AGEING OF A FRESHLY RELEASED BROWNIAN MODE: COMMENTS IN THE MARGIN

The annotated passage

A coordinate x has energy kx²/2 − hx, with stiffness k > 0 and field h. It moves with unit mobility in a bath of temperature T:

dx/dt = −kx + h + η, x(0) = 0.

The noise η is Gaussian, with ⟨η(t)⟩ = 0 and ⟨η(t)η(u)⟩ = 2T δ(t − u). Temperature is measured in energy units until Comment 8. The times obey t > s > 0: s is the earlier time, or age, and t is the time of reading. For this mode

C(t,s) = (T/k)[e^(−k(t−s)) − e^(−k(t+s))],
R(t,s) = e^(−k(t−s)),
X(s) = T R/(∂C/∂s) = 1/(1 + e^(−2ks)).

Here C = ⟨x(t)x(s)⟩ is taken at h = 0, R is the response of ⟨x(t)⟩ to a field pulse at s, and X is the fluctuation-dissipation ratio. Each comment is attached to a line or phrase of this passage.

COMMENT 1, at the line "C(t,s) = (T/k)[e^(−k(t−s)) − e^(−k(t+s))]"

Problem. Two time integrals run to different upper limits, and a delta function joins them. Which limit survives?

Solution. Multiplying the equation of motion by e^(kt) and integrating from 0 gives, at h = 0,

x(t) = ∫₀ᵗ e^(−k(t−u)) η(u) du.

The product x(t)x(s) therefore contains u from 0 to t and v from 0 to s. Averaging puts 2T δ(u − v) under the double integral. Do the u integral first. Each v between 0 and s lies inside the range of u, because s < t, so the delta function contributes its full weight. What remains is

C(t,s) = 2T ∫₀ˢ e^(−k(t−v)) e^(−k(s−v)) dv
= 2T e^(−k(t+s)) (e^(2ks) − 1)/(2k),

which is the quoted line. The earlier time survives as the limit: noise that acts between s and t is independent of x(s) and adds nothing to the correlation.

Check at equal times. The formula gives ⟨x²(s)⟩ = (T/k)(1 − e^(−2ks)). This starts at zero and satisfies d⟨x²⟩/ds = −2k⟨x²⟩ + 2T, the second-moment equation that follows from the Fokker-Planck equation of the mode.

COMMENT 2, at the line "R(t,s) = e^(−k(t−s))"

Problem. The correlation remembers the release at time 0. Why does the response not?

Solution. Apply a field of area ε spread evenly over the window from s to s + w, with s + w < t. The equation is linear, so the field adds to x(t) the amount

(ε/w) ∫ e^(−k(t−u)) du, taken from u = s to u = s + w.

The noise and the initial value drop out of this difference. As w → 0 the amount tends to ε e^(−k(t−s)), and division by ε gives R. A pulse after the reading changes nothing, so R = 0 for s > t.

The response thus depends on t − s alone, while the correlation depends on both times. All the ageing in X comes from C.

COMMENT 3, at the line "X(s) = T R/(∂C/∂s)"

Problem. In equilibrium a derivative with respect to s equals minus a derivative with respect to t. Does it matter here which one is taken?

Solution. The derivative with respect to the earlier time is

∂C/∂s = T[e^(−k(t−s)) + e^(−k(t+s))].

Dividing T R by it and cancelling e^(−k(t−s)) gives X = 1/(1 + e^(−2ks)). The reading time t has cancelled.

The other derivative is

−∂C/∂t = T[e^(−k(t−s)) − e^(−k(t+s))],

and the ratio formed with it is 1/(1 − e^(−2ks)). This lies above 1, whereas X lies below 1. The choice therefore matters, and the definition of X prescribes the earlier time.

In the stationary state C = (T/k)e^(−k(t−s)). Both derivatives then equal T R, both ratios equal 1, and the fluctuation-dissipation theorem is recovered.

COMMENT 4, at the expression "1/(1 + e^(−2ks))"

Problem. For the free walker, k → 0, this expression gives X = 1/2. Where does the factor one half come from, and in which order must the limits be taken?

Solution. Multiply the equation of motion at time s by x(t) and average, with h = 0:

∂C/∂s = −k C(t,s) + ⟨η(s)x(t)⟩.

The solution in Comment 1 gives

⟨η(s)x(t)⟩ = ∫₀ᵗ e^(−k(t−u)) 2T δ(u − s) du = 2T R(t,s).

Hence ∂C/∂s = 2T R − kC, and

X = T R/(2T R − kC).

Three cases can be read off.

– Stationary state: kC = T R. The restoring force removes half of the noise term, and X = 1.
– Moment of release, s → 0: C vanishes because x(0) = 0. Nothing is removed, and X → 1/2.
– Free walker, k → 0 at fixed s and t: C → 2Ts stays finite, so kC → 0. With R → 1 this gives X = 1/2 at every age.

The limits do not commute. At fixed k > 0 the limit s → ∞ gives X = 1; at fixed s the limit k → 0 gives X = 1/2. The variable that decides is the product ks. Solving for the age at which a chosen X between 1/2 and 1 is reached gives

s = ln[X/(1 − X)]/(2k).

This age grows without bound as k → 0, so the free walker does not reach equilibrium.

COMMENT 5, at the condition "x(0) = 0"

Problem. A real release starts from a spread of positions. Let x(0) have mean zero and variance v₀ ≤ T/k, and let it be independent of the later noise. What becomes of X?

Solution. The initial value adds x(0)e^(−kt) to x(t), and hence v₀ e^(−k(t+s)) to C. With

b = 1 − k v₀/T

the correlation reads

C(t,s) = (T/k)[e^(−k(t−s)) − b e^(−k(t+s))].

The response is unchanged, and the steps of Comment 3 give

X(s) = 1/(1 + b e^(−2ks)).

A sharp start has b = 1. A start from equilibrium has v₀ = T/k, so that b = 0 and X = 1 at every age: nothing has been disturbed, and nothing ages.

Suppose the mode was in equilibrium at the same T with a larger stiffness k₀ until time 0, when the stiffness dropped to k. Then v₀ = T/k₀ and b = 1 − k/k₀. For release into free motion, k → 0 at fixed k₀, b tends to 1 and X to 1/2. The free walker's one half thus does not require a sharp start; a finite initial variance is enough.

COMMENT 6, at the words "fluctuation-dissipation ratio"

Problem. A constant unit field acts from s until the reading at t. The integrated response is

χ(t,s) = ∫ R(t,u) du from u = s to u = t, which equals (1 − e^(−k(t−s)))/k.

Plot Tχ against C. Is the slope −X? And can X be found from two finite readings, without a derivative?

Solution. Take x(0) = 0 first. Hold t fixed and vary s. Then ∂χ/∂s = −R, and the slope is −T R/(∂C/∂s) = −X(s).

Now hold s fixed and vary t. Since C = (T/k)e^(−k(t−s))(1 − e^(−2ks)),

Tχ = T/k − C/(1 − e^(−2ks)).

This is a straight line whose slope is minus the second ratio of Comment 3. The plot must therefore be drawn at fixed reading time.

For finite readings, allow the spread of Comment 5 and choose two ages s₁ < s₂ < t. A unit field that acts from s₁ to s₂ shifts ⟨x(t)⟩ by

Δχ = (1/k)e^(−kt)(a₂ − a₁), with a₁ = e^(ks₁) and a₂ = e^(ks₂).

The correlation rises between the two ages by

ΔC = C(t,s₂) − C(t,s₁) = (T/k)e^(−kt)[(a₂ − a₁) + b(1/a₁ − 1/a₂)].

Because 1/a₁ − 1/a₂ = (a₂ − a₁)/(a₁a₂), the common factor cancels:

TΔχ/ΔC = 1/(1 + b e^(−k(s₁+s₂))).

This is X at the midpoint age (s₁ + s₂)/2. The window need not be short: for this mode the finite difference carries no error of its own.

COMMENT 7, at the words "For this mode": a field of many modes

Problem. The critical Gaussian model in d dimensions is a field φ(r,t) with

∂φ/∂t = ∇²φ + h + η, φ(r,0) = 0,

and noise correlation 2T δ(t − u) δ(r − r′). For which quantity is X equal to 1/2?

Solution. A Fourier mode of wavevector q obeys the single-mode equation with k = q². Its ratio is 1/(1 + e^(−2q²s)). The uniform mode, q = 0, is a free walker and has X = 1/2 at every age. The other modes do not share this value.

For the field at one point, responses and correlations must be added over modes before the ratio is formed. The response is a Gaussian integral:

R(t,s) = ∫ dᵈq/(2π)ᵈ e^(−q²(t−s)) = [4π(t − s)]^(−d/2).

The derivative of the correlation contains the same integral twice, once with t − s and once with t + s:

∂C/∂s = T{[4π(t − s)]^(−d/2) + [4π(t + s)]^(−d/2)}.

The local ratio is therefore

X(t,s) = 1/{1 + [(t − s)/(t + s)]^(d/2)}.

It depends on t/s. For t → s it tends to 1, and for t/s → ∞ it tends to 1/2. In between it takes intermediate values: d = 2 and t = 3s give X = 2/3. The statement "X = 1/2" thus holds for the uniform mode at all ages, and for the local field in the limit of widely separated times.

The two statements agree for a reason visible in the integrals. At large t − s the Gaussian factor confines q² to the order of 1/(t − s). For those modes q²s tends to zero when t/s → ∞, so each of them behaves as a free walker.

COMMENT 8, at the words "Temperature is measured in energy units": the charge of a metal gate

Problem. A square metal gate lies on an oxide above a grounded electrode. The model assumes a side of 1000 nm, an oxide thickness of 5 nm and a relative permittivity of 4. At time 0 the gate, with charge zero, is connected to a voltage source through a metal line of assumed resistance 10⁶ Ω. The temperature is 300 K. The capacitance is that of a parallel-plate capacitor without fringe field, the charge is treated as a continuous classical variable, and the line delivers white Johnson-Nyquist noise.

(a) Map the gate charge to the mode x and find its relaxation time.
(b) A voltage pulse of 1 mV acts from s₁ = 2 ns to s₂ = 4 ns, and the charge is read at t = 10 ns. Find the shift of the mean charge, the rise of the correlation between the two ages, and X.
(c) What temperature would the equilibrium theorem assign to these two results?
(d) At what age does X reach 0.95?
(e) How does X in (b) change if the gate starts with an assumed rms charge of 10 elementary charges about zero?

Solution. (a) With gate charge Q, capacitance C_g, line resistance R_l and source voltage V, the circuit equation is

R_l dQ/dt = −Q/C_g + V + ξ, ⟨ξ(t)ξ(u)⟩ = 2k_B T R_l δ(t − u).

From here on T is in kelvin. Measure time in the variable t′ = t/R_l. Since δ(t − u) = δ(t′ − u′)/R_l, the noise strength becomes 2k_B T and the mobility becomes 1. The dictionary is: x becomes Q, h becomes V, k becomes 1/C_g, and T becomes k_B T. The product ks becomes s/τ with τ = R_l C_g, so

X(s) = 1/(1 + e^(−2s/τ)).

The capacitance is ε₀ε_r × area/thickness = 7.08 fF, and τ = 7.08 ns. The stationary rms charge is √(k_B T C_g), or 33.8 elementary charges.

(b) Comment 6 gives the shift of the mean charge,

ΔQ = C_g V[e^(−(t−s₂)/τ) − e^(−(t−s₁)/τ)],

which is 4.66 elementary charges. The correlation ⟨Q(t)Q(s)⟩, taken without the pulse, rises between the two ages by

ΔC = k_B T C_g[e^(−(t−s₂)/τ) − e^(−(t+s₂)/τ) − e^(−(t−s₁)/τ) + e^(−(t+s₁)/τ)],

which is 172 squared elementary charges. Their ratio is

X = k_B T ΔQ/(V ΔC) = 0.700,

the value of 1/(1 + e^(−2s/τ)) at the midpoint age (s₁ + s₂)/2.

(c) The equilibrium theorem sets X = 1. Applied to the same two results it would assign the temperature

T_eff = V ΔC/(k_B ΔQ) = T/X = 429 K,

although the line is at 300 K throughout. The excess measures the missing restoring term of Comment 4: the charge has not yet built up the correlation that would halve the noise term.

(d) With k replaced by 1/τ, the age formula of Comment 4 becomes s = (τ/2) ln[X/(1 − X)]. For X = 0.95 this gives s = 10.4 ns.

(e) Comment 5 applies with b = 1 − v₀/(k_B T C_g), where v₀ is the square of the initial rms charge. Here b = 0.913, and the same pulse and ages give X = 0.719. The initial spread moves X towards 1, because part of the equilibrium variance is already present at release. ΔQ stays the same; the change is in ΔC alone.

Part (e), the step from a sharp start to an initial spread, is drawn here as X against the age s, for a sharp start and for initial rms charges of 10, 20 and 30 elementary charges, with τ = 7.08 ns and T = 300 K held fixed. A larger spread raises X at every age, most strongly just after release, and all the curves approach equilibrium from below. The vertical line marks the midpoint age of the pulse in (b), 3 ns.

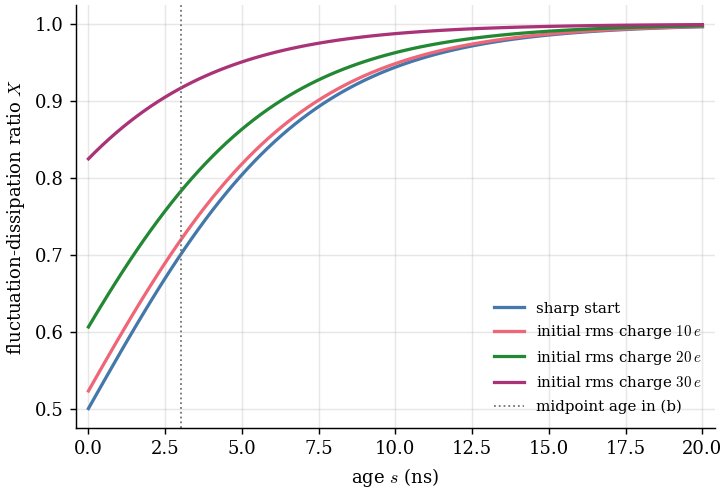

Immediately after a sharp release, s/τ → 0, the gate charge has the free walker's X = 1/2. For s/τ → ∞ it has X = 1. Between these limits its fluctuation-dissipation ratio is a clock that shows the time since the connection was made.